Dear colleague,

Two bands that carry the same symmetry label $\Delta_1$ generally avoid each other along a line in $k$-space, because a contact between them takes two conditions and a line supplies one free parameter. Below I derive this count and its relatives, and then apply them to an s–d model on the fcc lattice of copper.

## 1. Premises and the meaning of a condition

Near the energies of interest let the bands be the eigenvalues of a Hermitian matrix $H(p)$ of finite size, in an orthonormal basis. It depends smoothly on $m$ real parameters $p$: components of $\mathbf k$, strain, or any other control. Symmetry fixes a linear class of allowed matrices. The number of conditions for a degeneracy is its codimension $c$ in that class, meaning the dimension of the class minus the dimension of the set of degenerate matrices.

Besides unitary symmetries, the antiunitary operation $\Theta=PT$, inversion times time reversal, may be present. Each factor reverses $\mathbf k$, so $\Theta$ acts at fixed $\mathbf k$ and can commute with $H(\mathbf k)$. Without spin, $\Theta\psi(\mathbf r)=\psi^*(-\mathbf r)$ and $\Theta^2=+1$. For one electron with spin, $T^2=-1$, $P^2=1$ and $PT=TP$, so $\Theta^2=-1$. Antiunitarity means $\langle\Theta a,\Theta b\rangle=\langle b,a\rangle$.

## 2. Three classes of matrices

First suppose that no further unitary symmetry acts.

**No $\Theta$.** $H$ is a general Hermitian matrix. Each diagonal entry is one real number and each entry above the diagonal is $w=2$ real numbers.

**$\Theta^2=+1$.** Take any nonzero $v$. If $v+\Theta v\neq0$, this vector is invariant under $\Theta$. If it is zero, then $\Theta v=-v$ and $iv$ is invariant. Normalise the invariant vector to $u$. A vector $x$ orthogonal to $u$ satisfies $\langle u,\Theta x\rangle=\langle\Theta u,\Theta x\rangle=\langle x,u\rangle=0$, so the orthogonal complement is mapped into itself and the step can be repeated. In the resulting basis
$$\langle u_i,Hu_j\rangle=\langle\Theta Hu_j,\Theta u_i\rangle=\langle Hu_j,u_i\rangle=\langle u_i,Hu_j\rangle^* .$$
Hence $H$ is real symmetric, and $w=1$.

**$\Theta^2=-1$.** Here $\langle v,\Theta v\rangle=\langle\Theta^2v,\Theta v\rangle=-\langle v,\Theta v\rangle=0$, so $v$ and $\Theta v$ are orthogonal. Since $H$ commutes with $\Theta$, every level is a Kramers doublet or a set of several. The complement of a pair $(u,\Theta u)$ is again mapped into itself, so a basis of such pairs exists. With $\alpha=\langle u_i,Hu_j\rangle$ and $\beta=\langle u_i,H\Theta u_j\rangle$, antiunitarity gives the $2\times2$ block between pairs $i$ and $j$ as
$$Q=\begin{pmatrix}\alpha&\beta\\-\beta^*&\alpha^*\end{pmatrix}.$$
This holds $w=4$ real numbers. For $i=j$, Hermiticity makes $\alpha$ real and requires $\beta^*=-\beta^*$, so $\beta=0$. A diagonal block is therefore one real number times the unit matrix.

In all three cases a matrix for $n$ levels, with a level meaning a doublet when $\Theta^2=-1$, has
$$d_n=n+w\,\frac{n(n-1)}2$$
real parameters.

## 3. The codimension

Let $H_0$ be a matrix of the class, with $N$ levels, of which exactly $n$ coincide at $E_0$. Choose a basis of the above kind whose first $n$ members span the degenerate eigenspace. This is possible because $\Theta$ maps that space into itself. A matrix $H$ of the class near $H_0$ then reads
$$H=\begin{pmatrix}A&B\\B^\dagger&C\end{pmatrix},$$
where $C-E$ is invertible for $E$ near $E_0$. Block elimination gives
$$H-E=\begin{pmatrix}1&B(C-E)^{-1}\\0&1\end{pmatrix}\begin{pmatrix}S&0\\0&C-E\end{pmatrix}\begin{pmatrix}1&0\\(C-E)^{-1}B^\dagger&1\end{pmatrix},$$
$$S=A-E-B(C-E)^{-1}B^\dagger .$$
The outer factors are invertible. So $E$ is an $n$-fold level of $H$ if and only if $S=0$, that is,
$$A=E+B(C-E)^{-1}B^\dagger .$$
The right side is Hermitian and respects $\Theta$, so it is an allowed block $A$ for every choice of $E$, $B$ and $C$. The degenerate matrices near $H_0$ are thus labelled by $(E,B,C)$.

No label is redundant. $B$ and $C$ can be read off from $H$. At fixed $B$ and $C$,
$$\frac{\partial A}{\partial E}=1+B(C-E)^{-2}B^\dagger$$
is positive definite, so different $E$ near $E_0$ give different $A$, and the labels have independent tangent directions. Since $E$ is also the mean of the $n$ levels near $E_0$, it depends smoothly on $H$. The degenerate matrices therefore form a smooth surface of dimension $1+\dim B+\dim C$. The whole class has dimension $d_n+\dim B+\dim C$. Subtracting,
$$c=d_n-1=(n-1)\left(1+\frac{wn}2\right).$$

| Class | $w$ | $n$-fold contact | twofold contact |
|---|---|---|---|
| Hermitian | 2 | $n^2-1$ | 3 |
| real symmetric, $\Theta^2=+1$ | 1 | $(n-1)(n+2)/2$ | 2 |
| Kramers doublets, $\Theta^2=-1$ | 4 | $(n-1)(2n+1)$ | 5 |

In the last row $n$ counts doublets, so a twofold contact joins four states.

For $n=2$ the conditions can be written out. Let $a$ and $b$ be the diagonal entries, and let $|h|^2$ be the sum of squares of the $w$ real numbers in the off-diagonal entry, which for doublets is $|\alpha|^2+|\beta|^2$. Since $QQ^\dagger=(|\alpha|^2+|\beta|^2)\,1$ in the doublet case, all three classes give
$$E_\pm=\frac{a+b}2\pm\sqrt{\left(\frac{a-b}2\right)^2+|h|^2}.$$
A sum of squares vanishes when each term does. This requires $a=b$ and $w$ further equations, so $c=1+w$.

## 4. From matrices to controls

Let $p$ range over an open region of $m$ dimensions, and add to $H(p)$ a constant matrix $W$ of the same class. An $n$-fold contact occurs at $p$ when $H(p)+W=D$ for some degenerate matrix $D$, or
$$W=D-H(p).$$
The pairs $(D,p)$ form a set of dimension $\dim(\text{class})-c+m$. If $m<c$, this is less than the dimension of the class, and a smooth map from lower to higher dimension has an image of measure zero. So almost every $W$, however small, leaves no $n$-fold contact in the region.

If $m\ge c$, consider a contact at which the $c$ conditions have linearly independent gradients in $p$. By the implicit function theorem the contacts near it form a set of dimension $m-c$, and the contact survives small changes of $H$ within the class. In three-dimensional $k$-space such twofold contacts are points for $c=3$ and lines for $c=2$. For $c=5$ almost every $W$ removes them.

## 5. Different and equal symmetry labels

On a symmetry line, unitary operations $g$ leave $\mathbf k$ fixed and commute with $H$. Let two states belong to one-dimensional irreducible representations with characters $\chi_1$ and $\chi_2$. Taking the matrix element of $gH=Hg$ gives
$$[\chi_1(g)-\chi_2(g)]\,\langle1|H|2\rangle=0 .$$
If the representations differ, some $g$ has $\chi_1(g)\ne\chi_2(g)$, and the off-diagonal element vanishes. What remains is $E_1(p)=E_2(p)$, a single condition. For $n$ levels with $n$ different labels there are $n-1$ equalities.

If the representations are equal, this argument gives no restriction, and the count of Section 3 applies within the block of that label. For spinless $\Delta_1$ states every $g$ acts as 1. The spatial operations about an atomic site commute with $\Theta$, so $\Theta$ maps the $\Delta_1$ block into itself. That block is real symmetric, and a twofold contact in it costs two conditions.

## 6. Two $\Delta_1$ bands on the fcc lattice

Place one s orbital and one $d_{3z^2-r^2}$ orbital on every site of an fcc lattice with cubic lattice constant $a_c$. The model is spinless and its orbitals are orthonormal. Take $\mathbf k=(0,0,k)$ and $\phi=ka_c/2$, so that $\phi=0$ is $\Gamma$ and $\phi=\pi$ is X. Both orbitals are unchanged by the fourfold rotations about $z$ and by the mirrors containing $z$, so both give $\Delta_1$ bands.

Let s orbitals on neighbouring sites be coupled by $-t$ with $t>0$. Four of the twelve neighbours lie in the plane $z=0$ and have phase factor 1. Eight lie at $z=\pm a_c/2$ and contribute $\cos\phi$ each, after pairing $\pm z$. The s band is
$$\varepsilon_s-4t(1+2\cos\phi).$$

Take the s–d coupling in the two-centre approximation, in which it has full rotation symmetry about the bond. Let $v>0$ be the matrix element when the d orbital's axis lies along the bond. If the bond makes an angle $\theta$ with $z$, the part of the d orbital that is axially symmetric about the bond has amplitude $P_2(\cos\theta)=(3\cos^2\theta-1)/2$. The other parts do not couple to s, by this rotation symmetry. The four in-plane bonds have $P_2=-1/2$. The other eight have $\cos^2\theta=1/2$ and $P_2=1/4$. The sum is
$$h=v\,(-2+2\cos\phi)=-2v(1-\cos\phi).$$

Neglect d–d hopping as a premise of the model, so the d level stays at $\varepsilon_d$. Define $u=1-\cos\phi$ and $D=\varepsilon_d-\varepsilon_s+12t$, the depth of the s level below the d level at $\Gamma$. Measured from $\varepsilon_d$,
$$H=\begin{pmatrix}8tu-D&-2vu\\-2vu&0\end{pmatrix},\qquad g(u)^2=(8tu-D)^2+16v^2u^2,$$
where $g$ is the separation of the two bands at the same $k$.

Take $0<D<16t$. Without coupling, the bands cross at $u_0=D/(8t)$, which lies between $\Gamma$ and X. With coupling, a contact requires both
$$8tu-D=0\qquad\text{and}\qquad vu=0 .$$
The first gives $u=u_0>0$, so the second demands $v=0$. If $v$ is made a second control, the contact is a single point $(\phi_0,0)$ of the $(\phi,v)$ plane, with $\phi_0=\arccos(1-u_0)$. The functions $8tu-D$ and $-4vu$ have the Jacobian determinant $-32\,t\,u\sin\phi$ with respect to $(\phi,v)$. It is nonzero there, so the two conditions are independent.

At fixed $v>0$, setting the derivative of $g^2$ with respect to $u$ to zero gives
$$8t(8tu-D)+16v^2u=0,\qquad u_*=\frac{tD}{2(4t^2+v^2)}=\frac{4t^2}{4t^2+v^2}\,u_0 .$$
Since $g^2$ is a quadratic with positive leading coefficient and $0<u_*<u_0<2$, this is its minimum on the line. Inserting $u_*$,
$$g_{\min}=\frac{Dv}{\sqrt{4t^2+v^2}} .$$
A control that changes $D$ within the stated range, at fixed $t$ and $v$, moves the avoided crossing and changes its gap but does not close it.

For comparison, replace the d orbital by $d_{x^2-y^2}$. It changes sign under a quarter turn about $z$ and so carries another label, $\Delta_2$. Its coupling to s on a bond with direction cosines $(l_x,l_y,l_z)$ is proportional to $l_x^2-l_y^2$. This vanishes for the in-plane bonds and cancels between the $xz$ and $yz$ bonds. The crossing at $u_0$ remains, at the cost of one condition.

## 7. Numerical illustration

For this copper-type model I take the assumed values $\varepsilon_s-\varepsilon_d=$ 5 eV, $t=$ 1 eV and $v=$ 0.5 eV. The results belong to the model.

The depth at $\Gamma$ is $D=$ 7.00 eV. The uncoupled bands would cross at $u_0=$ 0.875, a fraction $\phi_0/\pi=$ 0.460 of the way from $\Gamma$ to X. With the coupling on, the separation at that same $k$ is $Dv/(2t)=$ 1.75 eV.

The smallest separation lies slightly closer to $\Gamma$, at the fraction 0.444, where the two $\Delta_1$ energies are −1.05 eV and 0.643 eV relative to $\varepsilon_d$. Their difference is
$$g_{\min}=1.70\ \text{eV}.$$
Scanning $k$ meets the first condition at $\phi_0$. The second, $v=0$, is unmet, and the bands stay apart. With $d_{x^2-y^2}$ in place of $d_{3z^2-r^2}$ and the same $\varepsilon_s-\varepsilon_d$ and $t$, the scan finds a true crossing at $\phi_0$.

The two coupled $\Delta_1$ bands bend away from each other where the uncoupled s band and d level cross. All four energies are plotted from $\Gamma$ to X, relative to $\varepsilon_d$, for $\varepsilon_s-\varepsilon_d=$ 5 eV and $t=$ 1 eV, with $v=$ 0.5 eV for the coupled pair.

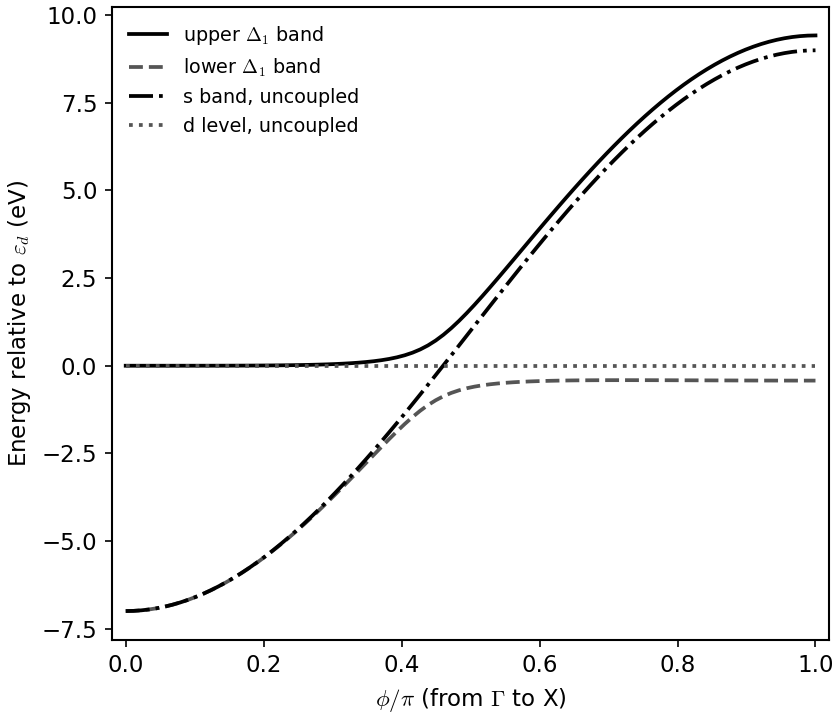

